# Two holes in one Si–H bond: where does the threshold U > W/2 come from?

**Question.** Suppose Auger decay leaves two holes in one Si–H bond of a hydrogen-passivated silicon surface. I have read that their repulsion $U$ keeps them together only if it exceeds half of $W$, the half-width of the noninteracting two-hole spectrum. But when I diagonalise two coupled bonds, I get a discrete highest level for every $U$. What is the smallest model that gives the threshold exactly, and how is my two-bond calculation related to it?

**Answer.** Your two-bond model is the first three-state section of the exact model. The threshold appears when the section is continued without end: the two-hole state then has to be normalisable on an infinite chain.

## Premises

The nuclei are fixed, all valence orbitals are filled apart from the two holes, and the holes form a spin singlet. Energies are hole energies, so repulsion raises them. Zero is the centre of the noninteracting two-hole spectrum. The repulsion $U>0$ acts only when both holes are in the Si–H bond, a state called $|0\rangle$. The "local weight" $P$ is the probability of $|0\rangle$ in a normalised eigenstate.

## Two bonds: three states

Let $A$ be the Si–H bond and $B$ a neighbouring bond orbital of equal hole energy, with hopping $t>0$. The singlet states are

$$|AA\rangle,\qquad |S\rangle=\frac{|A{\uparrow}B{\downarrow}\rangle+|B{\uparrow}A{\downarrow}\rangle}{\sqrt2},\qquad |BB\rangle .$$

Either hole can hop, so neighbouring states in this list are coupled by $h=\sqrt2\,t$:

$$H_3=\begin{pmatrix}U&h&0\\h&0&h\\0&h&0\end{pmatrix}.$$

The characteristic equation is $(E-U)(E^2-h^2)=h^2E$. Its highest root is

$$E_3=\frac U3+\frac{2s}{3}\cos\!\left[\frac13\arccos\frac{U(2U^2-9h^2)}{2s^3}\right],\qquad s=\sqrt{U^2+6h^2}.$$

With the amplitude of $|AA\rangle$ set to 1, the other two are $hE_3/(E_3^2-h^2)$ and $h^2/(E_3^2-h^2)$. Hence

$$P_3=\left[1+\frac{h^2(E_3^2+h^2)}{(E_3^2-h^2)^2}\right]^{-1}.$$

This is a discrete level for every $U$, as you found. Three states have no continuum from which a level could split off.

## The exact model: continue the chain

Now take orthonormal two-hole states $|0\rangle,|1\rangle,|2\rangle,\dots$, with the same coupling $h$ between neighbours and $U$ on $|0\rangle$. The chain sites are two-hole states, not atoms. $H_3$ is the upper left block of this Hamiltonian.

For $U=0$ the eigenstates have amplitudes $\sqrt{2/\pi}\,\sin[(n+1)k]$ and energies $2h\cos k$, with $0<k<\pi$. Set $W=2h$. The density of states at $|0\rangle$ is then

$$\rho(\varepsilon)=\frac2\pi\sin^2 k\left|\frac{dk}{d\varepsilon}\right|=\frac{2}{\pi W^2}\sqrt{W^2-\varepsilon^2},\qquad |\varepsilon|\le W .$$

So the uniform chain has precisely the semi-elliptic spectrum of half-width $W$.

For $U>0$, a normalisable state must have amplitudes $c_n=c_0\lambda^n$ with $|\lambda|<1$. The equations are

$$E=h\left(\lambda+\frac1\lambda\right)\quad(n\ge1),\qquad E=U+h\lambda\quad(n=0).$$

Subtracting them gives $\lambda=h/U=W/(2U)$. The condition $|\lambda|<1$ is the threshold:

$$\boxed{U>\frac W2,\qquad E=U+\frac{W^2}{4U},\qquad P=1-\lambda^2=1-\frac{W^2}{4U^2}}$$

The weight follows from $\sum_n\lambda^{2n}=1/(1-\lambda^2)$. At $U=W/2$ the energy meets the band edge $W$ and the weight vanishes.

## Numbers

Take a model bond with an assumed $W=$ 6 eV, which means $h=$ 3 eV and $t=$ 2.12 eV. The four repulsions in the table are assumed too.

| $U$ (eV) | $E_3$ (eV) | $P_3$ | $E$, infinite chain (eV) | $P$, infinite chain |
|---|---|---|---|---|
| 2.5 | 5.15 | 0.489 | no split-off state | – |
| 3.5 | 5.69 | 0.595 | 6.07 | 0.265 |
| 5 | 6.69 | 0.725 | 6.80 | 0.640 |
| 8 | 9.11 | 0.869 | 9.12 | 0.859 |

In the second row the infinite chain has a split-off state, while the three-state level still lies below $W$. This difference can be worked out for a chain of $N$ states. At $E=W$ the amplitudes $c_n\propto N-n$ solve every equation beyond the first, and the first then requires

$$U_N=\frac W2\left(1+\frac1N\right).$$

These amplitudes are all positive, so by the Perron–Frobenius theorem they belong to the highest level. That level rises with $U$, because $dE/dU=P>0$. It therefore leaves the interval $[-W,W]$ when $U>U_N$. Your two-bond model has $N=3$ and crosses at $2W/3=$ 4 eV. For $N\to\infty$ the crossing moves to $W/2=$ 3 eV.

The local weight in the infinite chain stays at zero up to $U=W/2$ and rises only beyond it, whereas the three-state weight grows smoothly through the same point. Both are plotted against $U$ at fixed $W=$ 6 eV. The three-state curve belongs to the highest level, the infinite-chain curve to the split-off state, with $P=0$ where there is none.

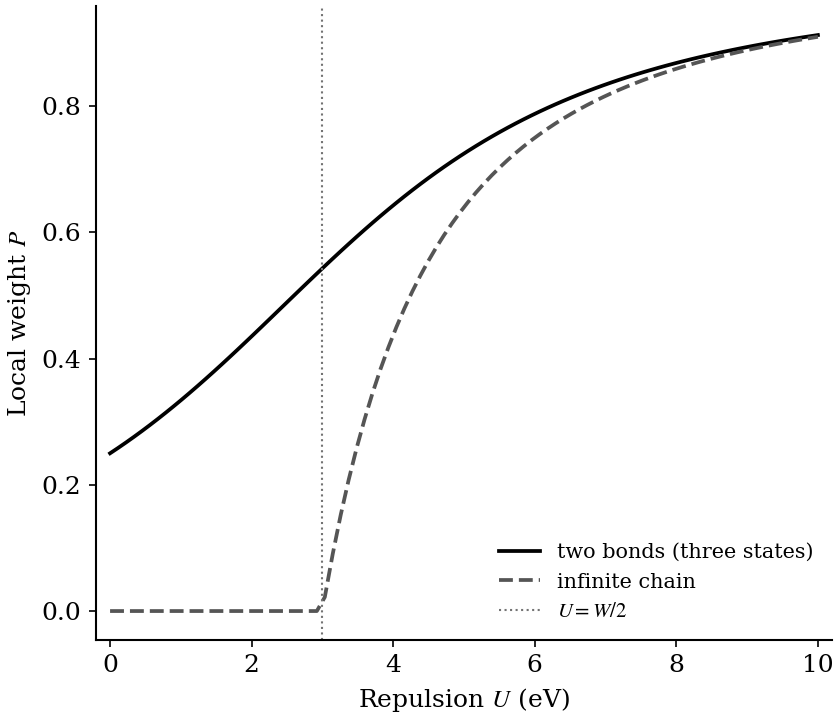

## Comparison with the general statement

The chain form is not needed. Let $H_0$ be any noninteracting two-hole Hamiltonian whose density of states at $|0\rangle$ is the semi-ellipse above. For $E>W$ define

$$G_0(E)=\int_{-W}^{W}\frac{\rho(\varepsilon)}{E-\varepsilon}\,d\varepsilon=\frac{2}{W^2}\left(E-\sqrt{E^2-W^2}\right).$$

The eigenvalue equation $(E-H_0)|\psi\rangle=U|0\rangle\langle0|\psi\rangle$, projected on $|0\rangle$, gives $1=UG_0(E)$ for any split-off state with weight on the bond. Above the band $G_0$ falls from $2/W$ to zero, so there is one solution if $U>W/2$ and none otherwise. Below the band $G_0$ is negative, which excludes a solution for $U>0$.

Solving $E-\sqrt{E^2-W^2}=W^2/(2U)$ returns $E=U+W^2/(4U)$, with $\sqrt{E^2-W^2}=U-W^2/(4U)$. Normalising $|\psi\rangle$ gives

$$\frac1P=U^2\int_{-W}^{W}\frac{\rho(\varepsilon)}{(E-\varepsilon)^2}\,d\varepsilon=-U^2G_0'(E)=\frac{U}{\sqrt{E^2-W^2}},$$

so $P=1-W^2/(4U^2)$. Energy, weight and threshold all agree with the chain.

## What this means for desorption

With the repulsion included, the local Green function is $G=G_0/(1-UG_0)$. Inside the band, its imaginary part gives the continuous density

$$\rho_U(\varepsilon)=\frac{2}{\pi}\,\frac{\sqrt{W^2-\varepsilon^2}}{W^2+4U^2-4U\varepsilon}.$$

Its area is 1 for $U\le W/2$ and $W^2/(4U^2)$ for $U>W/2$. In the second case the missing area is the weight $P$ of the split-off state.

Start with both holes in the bond at time zero. The amplitude for finding them there at time $\tau$ is

$$A(\tau)=P\,e^{-iE\tau/\hbar}+\int_{-W}^{W}\rho_U(\varepsilon)\,e^{-i\varepsilon\tau/\hbar}\,d\varepsilon ,$$

with $P=0$ if $U\le W/2$. By the Riemann–Lebesgue lemma the integral tends to zero at long times, since $\rho_U$ is integrable. The probability that both holes are still in the bond therefore tends to $P^2$. For $U=$ 5 eV in the model this is 0.410; for $U=$ 2.5 eV it is zero.

If desorption requires both holes to stay in the bond while the hydrogen atom moves away, $U>W/2$ is the condition for a lasting two-hole charge within this fixed-nuclei model. Here $W$ is the half-width of the **two-hole** spectrum, so a one-hole half-width must not be put in its place.